# Appendix A. Convex predominance fields and the rule for metastable extensions

## A.1 Conventions and statement

A metal M is held at a fixed temperature $T$ in contact with reservoirs of N₂ and O₂, whose partial pressures are set independently. The gases are ideal. With the standard pressure $p^\circ = 1$ bar and the gas constant $R$, their chemical potentials are

$$
\mu_{\mathrm{N_2}}=\mu^\circ_{\mathrm{N_2}}+RTx,\qquad \mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+RTy,\qquad x=\ln\frac{p_{\mathrm{N_2}}}{p^\circ},\quad y=\ln\frac{p_{\mathrm{O_2}}}{p^\circ}. \tag{A1}
$$

The predominance diagram is the plane of points $\mathbf u=(x,y)$, with $x$ to the right, $y$ upward and equal scales on both axes.

The metal can occur in a finite number of pure condensed phases. Phase $i$ has the fixed formula $\mathrm{MN}_{a_i}\mathrm{O}_{b_i}$, written per mole of metal, and no two phases share a formula. The moles of N₂ and O₂ bound per mole of metal form the *uptake vector*

$$
\mathbf n_i=\left(\frac{a_i}{2},\frac{b_i}{2}\right). \tag{A2}
$$

The molar Gibbs energy $G_i$ of each phase is taken to depend on temperature alone. The Gibbs energy of an assembly of phases is the sum over its parts, with no interfacial or elastic term. A state is *stable* if no transformation of the condensed phases, with gas drawn from or returned to the reservoirs, lowers the total Gibbs energy of condensed matter and reservoirs.

The *field* $F_i$ is the set of points at which phase $i$ is stable, edges included. The *boundary* between phases $i$ and $j$ is the set of points common to $F_i$ and $F_j$. A *regular triple point* $\mathbf u^*$ is a point at which three phases and no others are stable, and whose three uptake vectors do not lie on one line. These vectors are then the corners of a triangle, the composition triangle. We number them 1, 2, 3 counterclockwise, so that

$$
D=\det(\mathbf n_2-\mathbf n_1,\ \mathbf n_3-\mathbf n_1)>0. \tag{A3}
$$

$D$ is twice the area of the triangle and is unchanged by cyclic permutation of the indices.

Two statements are to be proved.

1. **Convexity.** Every field contains the whole chord between any two of its points, and every boundary lies on a straight line.
2. **Extension rule.** At a regular triple point the boundary between any two of the three phases ends. Its straight prolongation, the metastable extension, enters the interior of the field of the third phase.

## A.2 First derivation: minimising a linear function

### The function to be minimised

Phase $i$ forms from the pure condensed metal, of molar Gibbs energy $G_{\mathrm M}$, by the reaction

$$
\mathrm M+\tfrac{a_i}{2}\,\mathrm{N_2}+\tfrac{b_i}{2}\,\mathrm{O_2}\rightarrow \mathrm{MN}_{a_i}\mathrm{O}_{b_i}.
$$

Its standard Gibbs energy of formation is $\Delta_fG_i^\circ=G_i-G_{\mathrm M}-\tfrac{a_i}{2}\mu^\circ_{\mathrm{N_2}}-\tfrac{b_i}{2}\mu^\circ_{\mathrm{O_2}}$. When the gas comes from the reservoirs, the potentials (A1) replace the standard ones. The total Gibbs energy then changes by $RT\varphi_i$ per mole of metal, where

$$
\varphi_i(\mathbf u)=g_i-\mathbf n_i\cdot\mathbf u,\qquad g_i=\frac{\Delta_fG_i^\circ}{RT}. \tag{A4}
$$

Each $\varphi_i$ is linear in the two logarithmic pressures, apart from the constant $g_i$. For the metal itself $\varphi=0$.

Let one mole of metal be shared among the phases in fractions $z_i\ge0$ with $\sum_i z_i=1$. Relative to the unreacted metal, the total Gibbs energy is $RT\sum_i z_i\varphi_i$. With $\Phi(\mathbf u)=\min_i\varphi_i(\mathbf u)$,

$$
\sum_i z_i\varphi_i-\Phi=\sum_i z_i\,(\varphi_i-\Phi)\ge0 .
$$

No term on the right is negative. The minimum is therefore reached precisely when all the metal resides in phases with $\varphi_i=\Phi$, and

$$
F_i=\{\mathbf u:\ \varphi_i(\mathbf u)-\varphi_j(\mathbf u)\le0\ \text{ for all } j\}. \tag{A5}
$$

### Convexity

Take two points $\mathbf u_0$ and $\mathbf u_1$ of $F_i$ and a point $\mathbf u_\lambda=(1-\lambda)\mathbf u_0+\lambda\mathbf u_1$ of their chord, $0\le\lambda\le1$. By (A4), for every $j$,

$$
(\varphi_i-\varphi_j)(\mathbf u_\lambda)=(1-\lambda)\,(\varphi_i-\varphi_j)(\mathbf u_0)+\lambda\,(\varphi_i-\varphi_j)(\mathbf u_1)\le0 . \tag{A6}
$$

Hence $\mathbf u_\lambda$ belongs to $F_i$. On a boundary $\varphi_i=\varphi_j$, which is the straight line

$$
(\mathbf n_j-\mathbf n_i)\cdot\mathbf u=g_j-g_i . \tag{A7}
$$

This proves statement 1. By (A5) a field is an intersection of finitely many half-planes: a convex polygon, which may be unbounded, may shrink to part of a line or to a point, or may be empty.

The same function gives the volatility diagram. Equilibrium with phase $i$ fixes the chemical potential of the metal through $\mu_{\mathrm M}+\tfrac{a_i}{2}\mu_{\mathrm{N_2}}+\tfrac{b_i}{2}\mu_{\mathrm{O_2}}=G_i$, so that $\mu_{\mathrm M}-G_{\mathrm M}=RT\varphi_i$. An ideal monatomic metal vapour over the stable phase thus obeys $\ln(p_{\mathrm M}/p_{\mathrm M}^{\mathrm{sat}})=\Phi(\mathbf u)$, where $p_{\mathrm M}^{\mathrm{sat}}$ is its pressure over the pure metal. The fields are the projections of the plane facets of this surface.

### The extension rule

At a regular triple point (A7) holds for the pairs 1–2 and 1–3. Since $D\ne0$, these two equations determine $\mathbf u^*$ uniquely. Write the line $\varphi_1=\varphi_2$ as $\mathbf u=\mathbf u^*+s\,\mathbf t$, where $\mathbf t$ is a nonzero vector with $(\mathbf n_2-\mathbf n_1)\cdot\mathbf t=0$, and define

$$
\kappa=-(\mathbf n_3-\mathbf n_1)\cdot\mathbf t .
$$

If $\kappa$ were zero, $\mathbf t$ would be perpendicular to two independent vectors of the plane and would vanish. We can therefore choose the sign of $\mathbf t$ so that $\kappa>0$. The three functions are equal at $s=0$, so along the line

$$
\varphi_3-\varphi_1=\varphi_3-\varphi_2=\kappa s . \tag{A8}
$$

Every further phase $m$ has a positive excess $\delta_m=\varphi_m(\mathbf u^*)-\Phi(\mathbf u^*)$. By continuity it stays above all three phases in a neighbourhood of $\mathbf u^*$.

For small $s>0$, phases 1 and 2 share the lowest value, and the line is their boundary. For every $s<0$, phase 3 lies below both, so the boundary ends at $\mathbf u^*$ and does not resume. For small negative $s$, phase 3 lies strictly below every other phase. Strict inequalities between continuous functions persist in a neighbourhood, so these points are interior to $F_3$. The argument uses $D\ne0$ and not its sign, and it holds for each of the three pairs. This proves statement 2.

### The reach of the extension

Put $s=-\sigma$ with $\sigma>0$. For a further phase $m$, (A4) gives

$$
\varphi_m-\varphi_3=\delta_m-\sigma\,(\mathbf n_3-\mathbf n_m)\cdot\mathbf t .
$$

The extension therefore remains inside $F_3$ for $0<\sigma<\sigma_{\max}$, where

$$
\sigma_{\max}=\min_m\frac{\delta_m}{(\mathbf n_3-\mathbf n_m)\cdot\mathbf t}. \tag{A9}
$$

The minimum runs over the phases for which the denominator is positive. If there is no such phase, the whole extension lies in $F_3$.

## A.3 Second derivation: an exchange inequality and the composition triangle

This route uses neither the functions $\varphi_i$ nor the formation energies. It takes two premises about the diagram in their place: at every point at least one phase is stable, and every nonempty field is the closure of its interior.

### The exchange inequality

Consider two samples, each containing one mole of metal. The first is phase $i$, stable against reservoirs at $\mathbf u$. The second is phase $j$, stable against another pair of reservoirs at $\mathbf u'$. Convert the first sample into phase $j$ and the second into phase $i$, each with gas from its own reservoirs. Both started in stable states, so neither conversion lowers the total Gibbs energy.

After the two conversions there is still one mole of $i$ and one mole of $j$, so the condensed phases contribute nothing to the combined change. The reservoirs at $\mathbf u$ have lost the amounts $\mathbf n_j-\mathbf n_i$, and those at $\mathbf u'$ have gained the same amounts. By (A1) the combined change is $RT(\mathbf n_j-\mathbf n_i)\cdot(\mathbf u'-\mathbf u)$. Hence

$$
(\mathbf n_j-\mathbf n_i)\cdot(\mathbf u'-\mathbf u)\ge0\qquad\text{for }\mathbf u\in F_i,\ \mathbf u'\in F_j . \tag{A10}
$$

In particular, raising one gas pressure with the other held fixed cannot lower the uptake of that gas.

### Convexity

Let $\mathbf u_0$ and $\mathbf u_1$ be interior points of $F_i$, and let $k$ be a phase that is stable at the point $\mathbf u_\lambda=(1-\lambda)\mathbf u_0+\lambda\mathbf u_1$ of their chord. For every sufficiently short vector $\mathbf w$, the displaced points $\mathbf u_0+\mathbf w$ and $\mathbf u_1+\mathbf w$ are still in $F_i$. Then (A10) gives

$$
(\mathbf n_k-\mathbf n_i)\cdot(\mathbf u_\lambda-\mathbf u_0-\mathbf w)\ge0,\qquad(\mathbf n_k-\mathbf n_i)\cdot(\mathbf u_\lambda-\mathbf u_1-\mathbf w)\ge0 .
$$

Multiply the first inequality by $1-\lambda$ and the second by $\lambda$, and add. The points of the chord cancel, leaving

$$
-(\mathbf n_k-\mathbf n_i)\cdot\mathbf w\ge0 . \tag{A11}
$$

The choice $\mathbf w=\varepsilon(\mathbf n_k-\mathbf n_i)$, with small $\varepsilon>0$, gives $|\mathbf n_k-\mathbf n_i|^2\le0$. Distinct phases have distinct uptake vectors, so $k=i$ and the chord lies in $F_i$. Any two points of $F_i$ are limits of interior points, and their chord is a limit of such chords. Since $F_i$ is closed, it contains that chord too.

If $\mathbf u$ and $\mathbf u'$ both lie on the boundary between $i$ and $j$, then (A10) also holds with the two points interchanged. It follows that $(\mathbf n_j-\mathbf n_i)\cdot(\mathbf u'-\mathbf u)=0$. The boundary thus lies on a straight line perpendicular to the segment joining the two uptake vectors. This proves statement 1.

### The fields around a triple point

The fields of the further phases are closed, finite in number and do not contain $\mathbf u^*$. Some disc centred on $\mathbf u^*$ is therefore free of them. Let phase $k$ be stable at a point $\mathbf u^*+\mathbf w$ of this disc. All three phases are stable at the centre, so (A10) requires

$$
(\mathbf n_k-\mathbf n_j)\cdot\mathbf w\ge0,\qquad j=1,2,3. \tag{A12}
$$

A stable phase is thus a corner of the composition triangle that lies farthest in the direction $\mathbf w$. Where one corner lies strictly farthest, that phase is stable, because some phase must be. The directions in which two corners tie belong to both fields, because the fields are closed. Within the disc, (A12) therefore describes $F_k$ completely.

Let $J$ be the clockwise quarter turn, $J(p,q)=(q,-p)$. The outward normals to the sides of the triangle are

$$
\mathbf t_{12}=J(\mathbf n_2-\mathbf n_1),\qquad\mathbf t_{23}=J(\mathbf n_3-\mathbf n_2),\qquad\mathbf t_{31}=J(\mathbf n_1-\mathbf n_3). \tag{A13}
$$

Any two of them are independent, so we may write $\mathbf w=\alpha\,\mathbf t_{23}+\beta\,\mathbf t_{31}$. The identity $(J\mathbf e)\cdot\mathbf f=-\det(\mathbf e,\mathbf f)$, valid for any plane vectors $\mathbf e$ and $\mathbf f$, gives with (A3)

$$
(\mathbf n_3-\mathbf n_1)\cdot\mathbf w=\alpha D,\qquad(\mathbf n_3-\mathbf n_2)\cdot\mathbf w=\beta D . \tag{A14}
$$

By (A12), the field $F_3$ is locally the wedge $\alpha\ge0$, $\beta\ge0$ between $\mathbf t_{23}$ and $\mathbf t_{31}$. By cyclic permutation, $F_1$ is the wedge between $\mathbf t_{31}$ and $\mathbf t_{12}$, and $F_2$ is the wedge between $\mathbf t_{12}$ and $\mathbf t_{23}$. The boundary between phases 1 and 2 is the ray that leaves $\mathbf u^*$ along $\mathbf t_{12}$.

### The extension rule

The three side vectors of a triangle add to zero, and so do their images under $J$. Therefore

$$
-\mathbf t_{12}=\mathbf t_{23}+\mathbf t_{31}. \tag{A15}
$$

The left side is the direction of the metastable extension. The right side has $\alpha=\beta=1$ and points strictly inside the wedge of phase 3. Cyclic permutation gives the other two cases, and statement 2 follows.

The construction also gives the opening angle $\theta_3$ of the wedge. Rotation preserves scalar products, so $\mathbf t_{23}\cdot\mathbf t_{31}=-(\mathbf n_1-\mathbf n_3)\cdot(\mathbf n_2-\mathbf n_3)$. Dividing by the lengths gives $\cos\theta_3=-\cos\gamma_3$, where $\gamma_k$ denotes the interior angle of the triangle at corner $k$. For each phase, then,

$$
\theta_k=\pi-\gamma_k . \tag{A16}
$$

Every field opens by less than $\pi$ at a regular triple point, and the three openings add to $3\pi-\pi=2\pi$.

## A.4 A model of Ti, TiN and TiO at 1300 K

Number Ti, TiN and TiO as 1, 2 and 3, and add TiO₂ as phase 4 to show the reach of an extension. All four are treated as pure phases of fixed formula, and no other phase is admitted. The assumed Gibbs energies of formation are −210 kJ/mol for TiN, −410 kJ/mol for TiO and −700 kJ/mol for TiO₂. The results below belong to this model. Equation (A4) gives

$$
\varphi_1=0,\qquad\varphi_2=g_2-\tfrac12x,\qquad\varphi_3=g_3-\tfrac12y,\qquad\varphi_4=g_4-y .
$$

The first three are equal at $x^*=2g_2$, $y^*=2g_3$. There $\log_{10}(p_{\mathrm{N_2}}/p^\circ)$ is -16.88 and $\log_{10}(p_{\mathrm{O_2}}/p^\circ)$ is -32.95. The excess of TiO₂ is $\delta_4=g_4-2g_3$. Its value $RT\delta_4$ = 120.0 kJ/mol is positive and $D=1/4$, so this is a regular triple point.

The second route needs the formulas alone. From $\mathbf n_1=(0,0)$, $\mathbf n_2=(\tfrac12,0)$ and $\mathbf n_3=(0,\tfrac12)$, (A13) gives

$$
\mathbf t_{12}=(0,-\tfrac12),\qquad\mathbf t_{23}=(\tfrac12,\tfrac12),\qquad\mathbf t_{31}=(-\tfrac12,0).
$$

The Ti/TiN boundary runs toward lower oxygen pressure, the Ti/TiO boundary toward lower nitrogen pressure, and the TiN/TiO boundary diagonally upward. By (A16) the fields open by 90° for Ti, 135° for TiN and 135° for TiO.

The first route supplies the energies. The table lists $RT\varphi_i$, in kJ per mole of metal, at one point on each extension. The point is reached from the triple point by the stated change of pressure.

| Boundary prolonged | Change of pressure | Ti | TiN | TiO | TiO₂ | Stable phase |
|---|---|---|---|---|---|---|
| Ti/TiN | O₂ raised tenfold | 0 | 0 | -12.4 | 95.1 | TiO |
| Ti/TiO | N₂ raised tenfold | 0 | -12.4 | 0 | 120.0 | TiN |
| TiN/TiO | both lowered tenfold | 0 | 12.4 | 12.4 | 144.9 | Ti |

In each row the two phases of the prolonged boundary remain equal, and the third lies below them by $\tfrac12RT\ln10$.

For the Ti/TiN extension the denominator in (A9) is $(\mathbf n_3-\mathbf n_4)\cdot\mathbf t_{12}=1/4$. Hence $\sigma_{\max}=4\delta_4$, which is a rise of $2\delta_4$ in $y$. This extension crosses the TiO field over 9.64 decades of oxygen pressure and then passes into the TiO₂ field. For the Ti/TiO and TiN/TiO extensions the corresponding denominators are $-1/4$ and $-1/2$, so they stay in the fields of TiN and Ti respectively.

Which phase is stable as the Ti/TiN line is followed through the triple point? The figure shows $RT\varphi_i$ along this line at 1300 K, with $\log_{10}(p_{\mathrm{N_2}}/p^\circ)$ held at -16.88, where Ti and TiN tie at zero for every oxygen pressure. They are lowest, and the line is a true boundary, only up to $\log_{10}(p_{\mathrm{O_2}}/p^\circ)$ = -32.95; on the extension beyond, TiO is lowest until the steeper line of TiO₂ crosses it at -23.30.

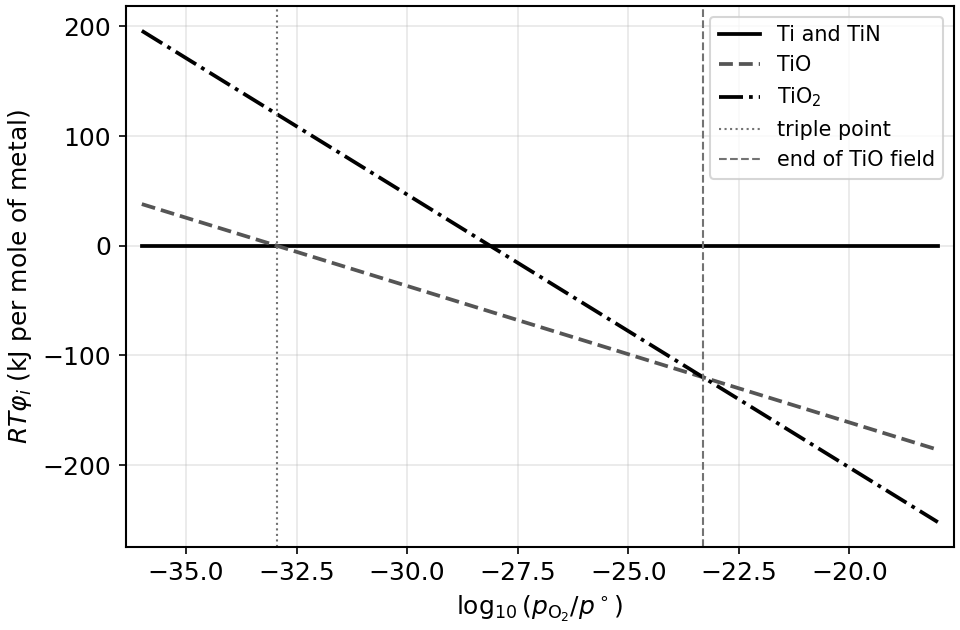

TiN, TiO and TiO₂ meet at $(x^*+2\delta_4,\ y^*+2\delta_4)$, where the decimal logarithms of the reduced N₂ and O₂ pressures are -7.23 and -23.30. Their common value of $\varphi$ is $-\delta_4$, below that of Ti, so this triple point is also regular. Equation (A16) gives openings of 161.6° for TiN, 45.0° for TiO and 153.4° for TiO₂.

## A.5 What each route assumes

**Shared premises.** Both routes assume one metal at fixed temperature, two independent reservoirs of ideal gas, and finitely many condensed phases of fixed and distinct composition. Both take the Gibbs energies of these phases to be additive and independent of pressure, and both identify stability with the lowest total Gibbs energy.

**The first route** uses these premises to assign each phase one function (A4) over the whole plane. It needs no premise about the shape of the fields. The existence of a stable phase at every point and the closedness of the fields follow from (A5), and fields that shrink to a line or a point are covered. Given the constants $g_i$, it locates the boundaries and triple points and gives the reach (A9).

**The second route** needs the Gibbs energy of a phase to be the same in both samples, so that it cancels in the exchange. Its value is not needed. The inequality (A10) compares two stable states, and fixed composition enters when one uptake vector is assigned to a whole field. The route assumes that some phase is stable at every point and that each nonempty field is the closure of its interior, which excludes fields without area. It yields the directions of the boundaries and the angles (A16) from stoichiometry, and it leaves the positions of the triple points undetermined.

**Regularity of the triple point** is needed by both routes for the extension rule. If the three uptake vectors lie on one line, then $\kappa=0$ in (A8): the three phases tie along the whole line, and the third does not displace the other two. If four phases meet, an extension can run along another boundary. For example, take M, MN, MO and a hypothetical MNO with $g_{\mathrm{MNO}}=g_{\mathrm{MN}}+g_{\mathrm{MO}}$. Then $\varphi_{\mathrm{MNO}}=\varphi_{\mathrm{MN}}+\varphi_{\mathrm{MO}}$, so MO and MNO tie wherever M and MN do. The prolonged M/MN boundary is then the MO/MNO boundary.

**The coordinates** enter both routes through (A1), which makes the chemical potentials linear in $x$ and $y$. An invertible affine change of axes, such as the change to decimal logarithms, preserves chords and interiors and hence both statements, while (A16) presupposes the equal scales of A.1. Convexity does not carry over to axes linear in the pressures. In the model, the TiN/TiO₂ boundary $y=g_4-g_2+\tfrac12x$ becomes the strictly concave curve $p_{\mathrm{O_2}}\propto p_{\mathrm{N_2}}^{1/2}$, with the TiO₂ field above it. A chord between two points of this boundary passes below the curve, where $\varphi_2<\varphi_4$, and so leaves the TiO₂ field.